# Vanishing far-end crosstalk in a homogeneous dielectric: limits and scaling

I take $N$ parallel wires and one reference conductor, all perfectly conducting and of constant cross-section, with every field line in one lossless medium $(\mu,\epsilon)$. Voltages are measured from the reference. $L$ is the external inductance matrix and $C$ the Maxwell capacitance matrix, both per length.

## Why the product is fixed

Let a wave travel towards $+z$ with wire voltages $V$. Its transverse electric field is the electrostatic one, so the line charges are $q=CV$. With $v=1/\sqrt{\mu\epsilon}$, Maxwell's equations give $B=\hat z\times E/v$. Two facts follow:

- the surface currents are the charges moving at $v$, so $I=vCV$;
- the flux per length between each wire and the reference is $\Phi=V/v$.

Since $\Phi=LI$, I get $V/v=vLCV$ for every $V$, hence

$$LC=\mu\epsilon\,\mathbb 1 .$$

I check this on nested thin tubes of radii $r_1<r_2<r_3$, the outermost being the reference. There $L_{11}=\frac{\mu}{2\pi}\ln\frac{r_3}{r_1}$ and $L_{12}=L_{22}=\frac{\mu}{2\pi}\ln\frac{r_3}{r_2}$, while $C_{11}=-C_{12}=2\pi\epsilon/\ln\frac{r_2}{r_1}$ and $C_{22}=C_{11}+2\pi\epsilon/\ln\frac{r_3}{r_2}$. The product is $\mu\epsilon\,\mathbb 1$.

All modes therefore travel at $v$, with characteristic matrix $Z_c=vL=(vC)^{-1}$. If the far end is terminated in $Z_c$, nothing returns, and

$$V(\ell,t)=V(0,t-\ell/v).$$

The far end repeats the near end, so a quiet victim also needs zero voltage at its near end. I put the emf vector $V_s$ in series with a source network of impedance matrix $aZ_c$, $a\ge0$. Then $V(0)=V_s/(1+a)$. A wire without emf stays at zero at both ends, whatever the coupling.

## Dimensional analysis

The static field problem contains $\mu$, $\epsilon$ and lengths. Thus $L=\mu g$ and $C=\epsilon g^{-1}$, where the matrix $g$ depends on shape ratios alone. Scaling the whole cross-section changes neither matrix.

For a symmetric pair I write

$$Z_c=Z_0\begin{pmatrix}1&\kappa\\ \kappa&1\end{pmatrix},\qquad 0\le\kappa<1,$$

with even and odd impedances $Z_\pm=Z_0(1\pm\kappa)$. Let $X$ be the far-end victim voltage divided by the aggressor's emf. Once I allow imperfections, $X$ depends on $\kappa$, the termination ratios, $\ell/(vt_r)$ for rise time $t_r$, a dielectric asymmetry $\delta$, and $\rho=r\ell/Z_0$ for series resistance $r$ per length.

In the ideal case $X=0$ for all $\kappa$, $\ell$, $t_r$ and $a$. The aggressor's share $1/(1+a)$ goes from $1-a$ at small $a$ to $1/a$ at large $a$, and these limits cross over at $a\sim1$.

## Coupling strength, with uncoupled resistors

**Source end only.** I replace the source matrix by a resistor $Z_0$ on each wire and keep $Z_c$ at the far end. Each mode enters with weight $Z_\pm/(Z_0+Z_\pm)$. Half the difference is

$$X_1=\frac{\kappa}{4-\kappa^2}=\frac{\kappa}{4}+\frac{\kappa^3}{16}+\dots$$

Near $\kappa=1$ it is $\frac13-\frac59(1-\kappa)+\dots$

**Both ends.** With resistors $Z_0$ to the reference at the far end too, each mode gains the factor $2Z_0/(Z_0+Z_\pm)$. For a step emf the first arrival, lasting from $\ell/v$ to $3\ell/v$, is

$$X_2=\frac{2\kappa^3}{(4-\kappa^2)^2}=\frac{\kappa^3}{8}+\dots$$

It tends to $\frac29$ as $\kappa\to1$, with correction $-\frac{26}{27}(1-\kappa)$.

The ratio $X_2/X_1=2\kappa^2/(4-\kappa^2)$ is below one throughout the range. Matching the far end alone thus gives the larger first arrival. The small-coupling laws $\kappa/4$ and $\kappa^3/8$ would reach the end values $\frac13$ and $\frac29$ at $\kappa>1$, so neither has a crossover inside the range.

## Dielectric asymmetry and length

Now I restore matched matrices at both ends ($a=1$) and let the medium be slightly non-uniform, in the quasi-TEM description. The even and odd modes have $L_\pm C_\pm=(1\pm\delta)/v^2$, and each is matched to its own impedance. Their arrival times differ by

$$\Delta=\frac{\ell}{v}\left(\sqrt{1+\delta}-\sqrt{1-\delta}\right)=\frac{\ell}{v}\left(\delta+\frac{\delta^3}{8}+\dots\right).$$

For an emf waveform $f(t)$ rising from 0 to 1, the victim receives $\frac14[f(t-t_+)-f(t-t_-)]$, where $t_\pm=(\ell/v)\sqrt{1\pm\delta}$. A linear ramp of duration $t_r$ gives

$$|X|_{\rm peak}=\tfrac14\min\left(|\Delta|/t_r,\,1\right).$$

The pulse is negative for $\delta>0$. At fixed $\delta$, $\kappa$ has dropped out. Short lines give a peak linear in $\ell$; long ones saturate at $\frac14$. The crossover $|\Delta|=t_r$ lies near $\ell=vt_r/|\delta|$ and recedes to infinity as $\delta\to0$.

## Series resistance

I return to $\delta=0$ and give each wire a frequency-independent $r$, with a lossless reference and the terminations still $Z_c$. At angular frequency $\omega$,

$$\gamma_\pm=\frac{i\omega}{v}\sqrt{1+\frac{r}{i\omega L_\pm}} .$$

To first order in $r$ the mismatch with $Z_\pm$ does not alter the transmission. Each mode is multiplied by $1-x_\pm$, with $x_\pm=\rho/[2(1\pm\kappa)]$, so at every fixed frequency

$$X=\frac{\rho\kappa}{4(1-\kappa^2)}\,e^{-i\omega\ell/v}.$$

This is a delayed copy of the emf. Resistance breaks the cancellation because equal $r$ damps the two modes unequally.

For larger $\rho$ I need two frequency limits:

| | $\omega\to\infty$ (modulus) | $\omega\to0$ |
|---|---|---|
| $X$ | $\frac14(e^{-x_+}-e^{-x_-})$ | $\frac14\left(\frac1{1+x_+}-\frac1{1+x_-}\right)$ |
| large $\rho$ | $\frac14e^{-x_+}$ | $\kappa/\rho$ |
| maximum at | $\rho=\frac{1-\kappa^2}{\kappa}\ln\frac{1+\kappa}{1-\kappa}$ | $\rho=2\sqrt{1-\kappa^2}$ |

Both maxima tend to $\rho=2$ at weak coupling, so the crossover is $r\ell\approx2Z_0$. Strong coupling brings another: the linear law requires $x_-\ll1$, and $x_-=1$ at $1-\kappa=\rho/2$.

Below saturation, the dielectric and resistive terms both grow as $\ell$. Their leading magnitudes are equal at a length-independent asymmetry,

$$\delta_*=\frac{r\,v\,t_r}{Z_0}\,\frac{\kappa}{1-\kappa^2}.$$

## Numbers for an interposer model

My model is a pair of metal lines embedded in a polymer dielectric. I assume relative permittivity 3.2, $\mu=\mu_0$, $Z_0=$ 50 Ω, $\kappa=$ 0.2, resistivity 20 Ω nm and, for the imperfect case, $\delta=$ 0.02. The lines are 4 µm wide, 4 µm thick and 10 mm long; the rise time is 20 ps. The results belong to this model.

The delay is 59.7 ps, $r=$ 1.25 Ω/mm and $\rho=$ 0.250. Taking one imperfection at a time:

| Case | Far-end crosstalk, % of emf |
|---|---|
| uniform, lossless, matched matrices | 0 |
| resistors $Z_0$ at the source end only | 5.05 |
| resistors $Z_0$ at both ends, first arrival | 0.102 |
| asymmetry $\delta$, peak magnitude | 1.49 |
| series resistance, first order | 1.30 |

The crossovers are:

- dielectric pulse saturates: $\ell=$ 168 mm;
- resistive term peaks, high-frequency limit: $\ell=$ 77.8 mm;
- odd-mode reactance equals resistance: 0.834 GHz;
- strong-coupling limit of the linear resistive law: $\kappa=$ 0.875;
- dielectric and resistive terms equal: $\delta_*=$ 0.0175.

The assumed $\delta$ exceeds $\delta_*$, so the dielectric pulse has the larger magnitude here. Removing the asymmetry leaves the resistive term; removing the resistance as well restores $X=0$ at any $\kappa$.

The linear growth of both terms with $\ell$, and its end at the crossovers, is plotted for this model with one imperfection at a time, at fixed $\kappa=$ 0.2, $r=$ 1.25 Ω/mm, $\delta=$ 0.02 and $t_r=$ 20 ps. On short lines the two resistive limits coincide and run just below the dielectric peak. On long lines the dielectric peak stays at its saturation value, while both resistive curves pass a maximum and fall, the high-frequency one faster.

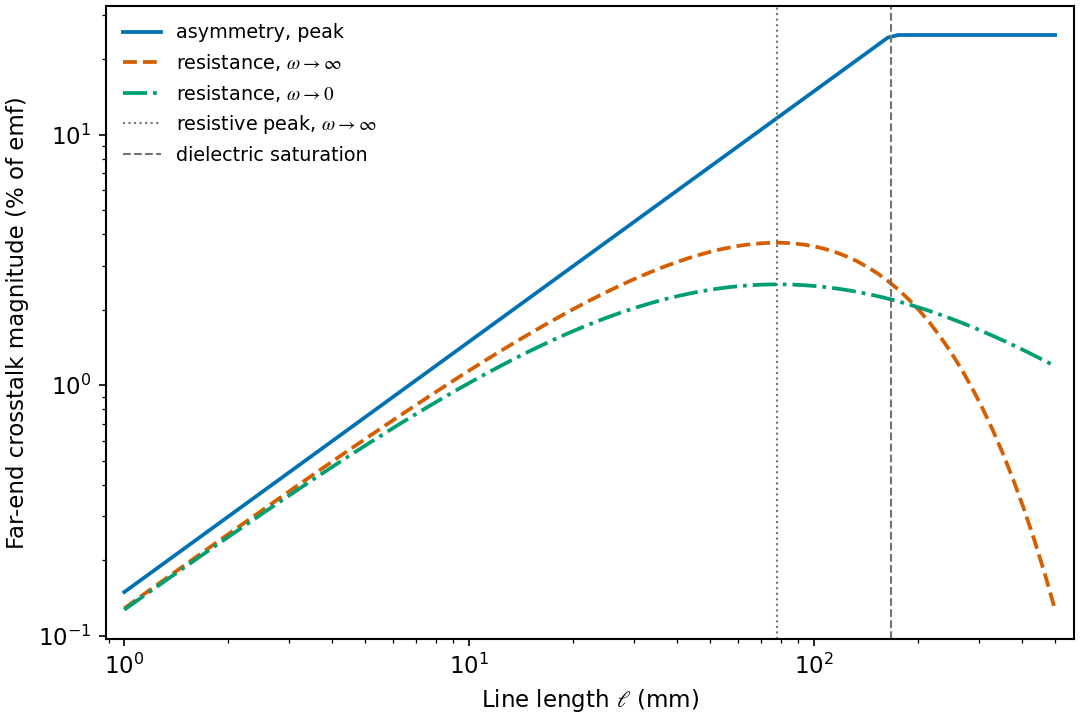

